Appendix A. The bond lengths r_e, r_0 and r_z of a diatomic molecule

A.1 Premises and definitions

Three lengths describe the bond of a diatomic molecule: the position r_e of the potential minimum, the effective distance r_0 defined by the ground-state rotational constant, and the mean distance r_z in the ground state. They are related here under three premises.

(i) The molecule is in a ¹Σ electronic state and free of external fields. Its two atoms move nonrelativistically as point masses m₁ and m₂ on a single Born–Oppenheimer potential V(r), which depends on the internuclear distance r and not on the masses. The masses are those of the neutral atoms, and the reduced mass is μ = m₁m₂/(m₁ + m₂).

(ii) V(r) is smooth and takes its lowest value, chosen as the zero of energy, at r = r_e. The force constant k, the value of d²V/dr² at r_e, is positive.

(iii) The levels considered are localized near this minimum. Their energies and mean values are expanded by perturbation theory about the harmonic oscillator, in powers of the small parameter ε defined in (A3), with the potential and the vibrational and rotational quantum numbers v and J held fixed. In this expansion, functions of r are replaced by their Taylor series about r_e, and the displacement runs over the whole real line. The symbol O(εⁿ) stands for the terms of order n and higher.

After the motion of the centre of mass has been separated, the wavefunction is a spherical harmonic of degree J multiplied by u(r)/r. The radial function obeys

Hu = Eu,   H = −[ħ²/(2μ)] d²/dr² + V(r) + ħ²η/(2μr²),   η = J(J + 1).   (A1)

The mean value ⟨f⟩_v is the integral of u_v² f over r, where u_v is the real, normalized solution with vibrational quantum number v and J = 0. Spectroscopic constants are wavenumbers, that is, energies divided by hc. The equilibrium rotational constant and the harmonic wavenumber are

B_e = ħ/(4πcμr_e²),   ω_e = √(k/μ)/(2πc),   (A2)

and their ratio is the expansion parameter,

ε = B_e/ω_e = ħ/[2r_e²√(kμ)].   (A3)

The rotational constant B_v of a vibrational level is defined as the coefficient of η in the expansion of its term value,

E/(hc) = G_v + B_v η − D_v η² + … .   (A4)

The distance r_0 is the length of a rigid rotor that has the reduced mass μ and the rotational constant B_0. The distance r_z is the mean of r in the level v = 0, and B_z is the rotational constant of a rigid rotor of that length:

B_0 = ħ/(4πcμr_0²),   r_z = ⟨r⟩_0,   B_z = ħ/(4πcμr_z²).   (A5)

Division by the first of equations (A2) puts these definitions in the form

r_0/r_e = (B_0/B_e)^(−1/2),   B_z/B_e = (r_z/r_e)⁻².   (A6)

A.2 The rotational constant as a mean value

In (A1) the quantity η may be treated as a continuous parameter. For a normalized, nondegenerate bound state the Hellmann–Feynman theorem states that ∂E/∂η equals the mean value of ∂H/∂η, which here is ħ²/(2μr²). By (A4), ∂E/∂η at η = 0 is hcB_v. Hence

B_v = [ħ/(4πcμ)] ⟨r⁻²⟩_v,   and so   r_0 = (⟨r⁻²⟩_0)^(−1/2).   (A7)

Thus r_0 and r_z are two different averages over the same ground-state distribution. Their order follows from the identity

1/r² = 1/r_z² − 2(r − r_z)/r_z³ + (r − r_z)²(2r + r_z)/(r²r_z³),   (A8)

which is verified by bringing the right side to a common denominator. In the ground-state average the second term on the right vanishes by the definition of r_z. The third term is positive for every positive r other than r_z, so its mean is positive. Therefore 1/r_0² > 1/r_z², or

r_0 < r_z,   B_z < B_0.   (A9)

These inequalities use no expansion in ε. The size of the difference, and the position of both lengths relative to r_e, follow from the moments of the displacement.

A.3 The Hamiltonian in reduced form

Let ξ = (r − r_e)/r_e be the relative displacement. By premise (ii) the Taylor series of the potential starts with the quadratic term, and it can be written in Dunham's form,

V = ½kr_e²ξ²(1 + a₁ξ + a₂ξ² + …).   (A10)

Comparison of the cubic terms shows that a₁ is r_e/(3k) times the value of d³V/dr³ at r_e. A negative a₁ therefore means that, near the minimum, the potential rises less steeply on stretching than on compression. By premise (i), r_e, k and all the coefficients a₁, a₂, … are independent of the masses.

Equations (A2) and (A3) give ħ²/(2μr_e²) = hcB_e = hcω_e ε and ½kr_e² = hcω_e/(4ε). Dividing H by hcω_e yields the reduced Hamiltonian

ℋ = −ε d²/dξ² + U(ξ),
U(ξ) = [ξ²/(4ε)](1 + a₁ξ + a₂ξ² + …) + εη(1 + ξ)⁻².   (A11)

The kinetic term and the quadratic term of the potential acquire equal coefficients under the substitution

ξ = λq,   λ = √(2ε).   (A12)

For J = 0 the result is

ℋ = −½ d²/dq² + ½q² + ½a₁λq³ + ½a₂λ²q⁴ + … .   (A13)

At λ = 0 this is a harmonic oscillator with the eigenvalues v + ½. Each further power of q in the potential carries one further power of λ, so (A13) orders the perturbation as premise (iii) requires.

A.4 Moments of the displacement

A symmetry fixes which powers of λ can occur. The operator (A13) is unchanged when q and λ change sign together. Its eigenvalues are nondegenerate, so they are even in λ, and the probability density at (q, λ) equals that at (−q, −λ). It follows that ⟨qⁿ⟩_v contains even powers of λ for even n and odd powers of λ for odd n. Consequently every moment ⟨ξⁿ⟩_v = λⁿ⟨qⁿ⟩_v is a series in λ², that is, in ε. In particular ⟨q³⟩_v starts at order λ, and

⟨ξ³⟩_v = O(ε²),   ⟨ξ⁴⟩_v = O(ε²),   (A14)

while higher moments start at order ε³ or beyond. To first order in ε it is therefore sufficient to find the first two moments.

The second moment follows from the unperturbed oscillator. By the virial theorem for a quadratic potential, the mean potential energy ½⟨q²⟩_v is half of the eigenvalue v + ½. The symmetry excludes a correction linear in λ, so ⟨q²⟩_v = v + ½ + O(λ²). Multiplication by λ² = 2ε gives

⟨ξ²⟩_v = 2ε(v + ½) + O(ε²).   (A15)

The first moment follows from the balance of forces. In a bound eigenstate the mean value of the commutator of ℋ with d/dq vanishes. This commutator is minus the derivative of the potential, so the mean force is zero. For the potential in (A13) the condition reads

⟨q⟩_v + (3/2)a₁λ⟨q²⟩_v + 2a₂λ²⟨q³⟩_v + … = 0.   (A16)

The third term is of order λ³, because ⟨q³⟩_v is of order λ, and each later term carries a factor λ³ or higher explicitly. Inserting the value of ⟨q²⟩_v gives ⟨q⟩_v = −(3/2)a₁λ(v + ½) + O(λ³). Multiplication by λ then gives

⟨ξ⟩_v = −3a₁ε(v + ½) + O(ε²).   (A17)

For a₁ ≠ 0 the mean displacement and the mean square displacement are thus both of first order in ε. The quartic coefficient a₂ enters neither of them at this order.

For v = 0 the same result follows from the wavefunction. Write u_0 as proportional to [1 + λf(q)] exp(−q²/2). The eigenvalue has no term linear in λ, so the terms of order λ in the eigenvalue equation of (A13) require

−½ d²f/dq² + q df/dq = −½a₁q³.   (A18)

Substitution shows that f = −a₁(q/2 + q³/6) solves this equation. To order λ the density is then proportional to (1 + 2λf) exp(−q²), and its normalization is unchanged because f is odd. The Gaussian averages of q² and q⁴ are 1/2 and 3/4. Hence ⟨q⟩_0 = −a₁λ(1/2 + 1/4) = −(3/4)a₁λ and ⟨ξ⟩_0 = −(3/2)a₁ε, in agreement with (A17).

A.5 The vibration–rotation constant

With r = r_e(1 + ξ), equation (A7) becomes B_v = B_e⟨(1 + ξ)⁻²⟩_v. The binomial series gives

B_v = B_e[1 − 2⟨ξ⟩_v + 3⟨ξ²⟩_v − 4⟨ξ³⟩_v + …].   (A19)

By (A14) the terms from the third moment onward are O(ε²). Inserting (A15) and (A17) leads to

B_v = B_e[1 + 6(1 + a₁)ε(v + ½) + O(ε²)].   (A20)

To this order B_v is linear in v + ½. With the sign convention B_v = B_e − α_e(v + ½), the vibration–rotation constant is

α_e = −6(1 + a₁)B_e²/ω_e.   (A21)

It is the sum of a harmonic and an anharmonic part,

α_e = α_h + α_a,   α_h = −6B_e²/ω_e,   α_a = −6a₁B_e²/ω_e.   (A22)

The harmonic part comes from ⟨ξ²⟩_v: a spread of distances about a fixed mean raises the average of the convex function r⁻², and with it B_v. The anharmonic part comes from ⟨ξ⟩_v: for a₁ < 0 the mean distance grows with v, which lowers B_v. The second effect outweighs the first, and α_e is positive, when a₁ < −1.

Equation (A21) can also be reached without mean values, from the effective potential U of (A11). For small ξ and η, the condition dU/dξ = 0 reads ξ/(2ε) − 2εη = 0, so rotation moves the minimum to ξ = 4ε²η. Through second order in η, the value of U at the displaced minimum is εη − 4ε³η². Through first order in η, the curvature there is

C = 1/(2ε) + 6a₁εη + 6εη = [1 + 12(1 + a₁)ε²η]/(2ε).   (A23)

An oscillator with the kinetic operator −ε d²/dξ² and the curvature C has the level spacing √(2εC), which here equals 1 + 6(1 + a₁)ε²η through first order in η. Adding v + ½ such quanta to the minimum value and multiplying by ω_e gives

E/(hc) = ω_e(v + ½) + B_e[1 + 6(1 + a₁)ε(v + ½)]η − 4ε²B_e η² + … .   (A24)

The coefficient of η reproduces (A20). The coefficient of η² shows that D_v/B_e is of order ε². The interval between the levels J = 0 and J = 1 of the ground state is therefore 2B_0, up to terms of relative order ε².

A.6 The three distances

For v = 0, equations (A20) and (A21) give

B_0 = B_e − α_e/2 = B_e[1 + 3(1 + a₁)ε].   (A25)

Here and in the rest of this section and the next, terms of relative order ε² in the lengths and rotational constants are dropped. Inserting (A25) into the first of equations (A6), and using (1 + x)^(−1/2) = 1 − x/2 + O(x²), gives the effective distance

r_0 = r_e[1 + α_e/(4B_e)] = r_e[1 − 3(1 + a₁)B_e/(2ω_e)].   (A26)

The mean distance is r_e(1 + ⟨ξ⟩_0), so (A17) gives

r_z = ⟨r⟩_0 = r_e[1 − 3a₁B_e/(2ω_e)].   (A27)

When (A26) is subtracted from (A27), the cubic coefficient cancels:

r_z − r_0 = 3B_e r_e/(2ω_e).   (A28)

This difference is positive, as (A9) requires. The ground-state variance of r is σ² = r_e²(⟨ξ²⟩_0 − ⟨ξ⟩_0²), which equals εr_e² to first order by (A15) and (A17). Equation (A28) can therefore be written r_z − r_0 = 3σ²/(2r_e). The gap between the two averages is set by the width of the distribution, whereas r_z − r_e is the displacement of its centre.

Inserting (A27) into the second of equations (A6), and using (1 + x)⁻² = 1 − 2x + O(x²), gives B_z = B_e(1 + 3a₁ε). Comparison with (A25) and (A22) yields

B_z = B_0 − 3B_e²/ω_e = B_0 + α_h/2,   B_e = B_z + α_a/2.   (A29)

Removing the harmonic part of the vibrational contribution from B_0 thus leads to B_z, and removing the anharmonic part as well leads to B_e.

In a term that is already of first order, B_e may be replaced by B_0 and r_e by r_0, since the change is of second order. Likewise ω_e may be replaced by the fundamental wavenumber ν = G_1 − G_0, because the eigenvalues of (A13) are v + ½ + O(ε). Hence

r_z = r_0[1 + 3B_0/(2ν)],   (A30)

so that r_z follows from μ, B_0 and ν without knowledge of the anharmonicity. The passage to r_e by (A26) needs in addition a₁, or equivalently α_e, which by (A20) and (A21) is B_0 − B_1 to leading order.

The signs of the first-order offsets in (A26) and (A27) place r_e among the other two lengths:

r_e < r_0 < r_z   for a₁ < −1,
r_0 < r_e < r_z   for −1 < a₁ < 0,
r_0 < r_z < r_e   for a₁ > 0.

At a₁ = −1 the lengths r_0 and r_e coincide to first order. At a₁ = 0, which includes the harmonic potential, r_z and r_e coincide to first order, and r_0 lies below them by (3/2)εr_e.

A.7 Dependence on the isotopic masses

Let a prime mark a second isotopologue, and define ρ = √(μ/μ′). By premise (i) the two species share r_e, k and a₁. Equations (A2), (A3) and (A21) then give

B_e′ = ρ²B_e,   ω_e′ = ρω_e,   ε′ = ρε,   α_e′ = ρ³α_e.   (A31)

The mass dependence of the lengths becomes explicit when (A3) is inserted into (A26) to (A28):

r_0 − r_e = −(1 + a₁)ℓ,   r_z − r_e = −a₁ℓ,   r_z − r_0 = ℓ,
ℓ = (3/2)εr_e = 3ħ/[4r_e√(kμ)].   (A32)

All three differences are proportional to μ^(−1/2), so r_0 and r_z tend to r_e as μ grows without bound. Since ℓ′ = ρℓ, the isotope shifts are

r_0 − r_0′ = −(1 + a₁)(1 − ρ)ℓ,   r_z − r_z′ = −a₁(1 − ρ)ℓ.   (A33)

The derivative ∂μ/∂m₁ = [m₂/(m₁ + m₂)]² is positive, and so is ∂μ/∂m₂. Substitution of a heavier isotope for either atom therefore gives ρ < 1. The heavier species has the shorter r_z if a₁ < 0, and the shorter r_0 if a₁ < −1. In particular, for a diatomic hydride with a₁ < −1, the X–D bond is shorter than the X–H bond in both r_0 and r_z, while r_e is the same for both. In the limit of a heavy atom X, the ratio ρ of their offsets from r_e tends to √(m_H/m_D).

The scaling also determines r_e from the ground-state constants of two isotopologues. Solving r_0′ − r_e = ρ(r_0 − r_e) for r_e gives

r_e = (r_0′ − ρr_0)/(1 − ρ).   (A34)

This is a linear extrapolation of r_0 against μ^(−1/2) to infinite mass, and it requires neither k nor a₁.

A.8 Numerical illustration: ¹²C¹⁶O and ¹³C¹⁶O

The atomic masses are taken as 12 amu for ¹²C, 13.003355 amu for ¹³C and 15.994915 amu for ¹⁶O. The bond is represented by a model with the Morse potential

V = [kr_e²/(2b²)] [1 − exp(−bξ)]²   (A35)

and the assumed parameters r_e = 113 pm, k = 1900 N/m and b = 2.7. All numbers below are properties of this model and not measured constants of carbon monoxide. Expanding the exponential gives V = ½kr_e²ξ²(1 − bξ + …), so a₁ = −b = −2.7, which belongs to the case a₁ < −1.

The table follows from (A2), (A3), (A21) and (A25) to (A29). In each row the first value belongs to ¹²C¹⁶O and the second to ¹³C¹⁶O, which is the primed species.

μ (amu):   6.85621   7.17241
ω_e (cm⁻¹):   2168.8   2120.4
B_e (cm⁻¹):   1.9256   1.8407
ε:   8.879 × 10⁻⁴   8.681 × 10⁻⁴
α_e (cm⁻¹):   0.01744   0.01630
B_0 (cm⁻¹):   1.9168   1.8325
B_z (cm⁻¹):   1.9117   1.8277
r_0 (pm):   113.256   113.250
r_z (pm):   113.406   113.397
r_0 − r_e (pm):   0.2558   0.2501
r_z − r_e (pm):   0.4063   0.3973
r_z − r_0 (pm):   0.1505   0.1471

Both species have r_e < r_0 < r_z. The mass ratio gives ρ = 0.97771, so the substitution of ¹³C reduces each of the three differences by 2.23 %. By (A33) it shortens r_0 by 0.00570 pm and r_z by 0.00906 pm, and it leaves r_e unchanged.

How would the order of the three lengths change with the anharmonicity of the bond? The figure shows the first-order offsets (A32) for ¹²C¹⁶O as functions of a₁, with r_e, k and μ held fixed, so that the lines for r_z and r_0 run parallel at the constant separation ℓ = 0.1505 pm. The length r_0 crosses r_e at a₁ = −1 and r_z crosses it at a₁ = 0; the Morse model, at a₁ = −2.7, lies to the left of both crossings, where r_e is the shortest of the three.

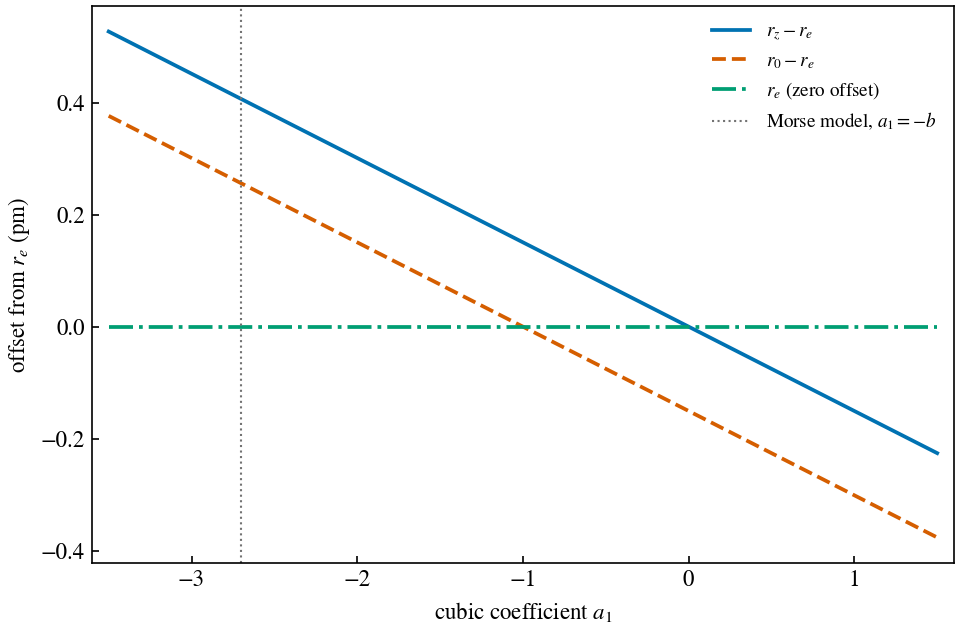

The terms dropped in these results can be evaluated for the model, because its ground state is known in closed form. For J = 0 the reduced potential is U = z²/(4εb²), with z = 1 − exp(−bξ). Write u_0 = exp(−W) and take dW/dξ = z/(2εb) − b/2, so that d²W/dξ² = (1 − z)/(2ε). Then

(ℋu_0)/u_0 = −ε(dW/dξ)² + ε d²W/dξ² + U = ½ − εb²/4,   (A36)

since the terms in z and z² cancel. The right side is constant, so u_0 is an eigenfunction. It has no node, and it is normalizable on the real line for εb² < 1, a condition that both species meet. It is therefore the ground state. Integration of dW/dξ gives its density, up to a constant factor, as

u_0² = exp[bξ − (bξ + exp(−bξ) − 1)/(εb²)].   (A37)

The averages of ξ and (1 + ξ)⁻² are computed by numerical quadrature with this density, normalized on the interval −½ ≤ ξ ≤ ½. The largest end-point value of the density for either species is 5.1 × 10⁻⁴¹ times its value at ξ = 0. Equations (A5) and (A7) then give r_z and r_0 without expansion in ε.

For ¹²C¹⁶O the quadrature yields r_0 − r_e = 0.2569 pm and r_z − r_e = 0.4082 pm. The first-order offsets in the table are smaller than these by 0.43 % and 0.47 %, respectively. The isotope shifts obtained by quadrature are 0.00575 pm for r_0 and 0.00914 pm for r_z, and the first-order values from (A33) differ from them by 0.84 % and 0.92 %, respectively.

Applied to the two values of r_0 obtained by quadrature, the extrapolation (A34) returns 112.9989 pm. This differs from the model's r_e by 0.0011 pm, less than one hundredth of the offset r_0 − r_e of either isotopologue.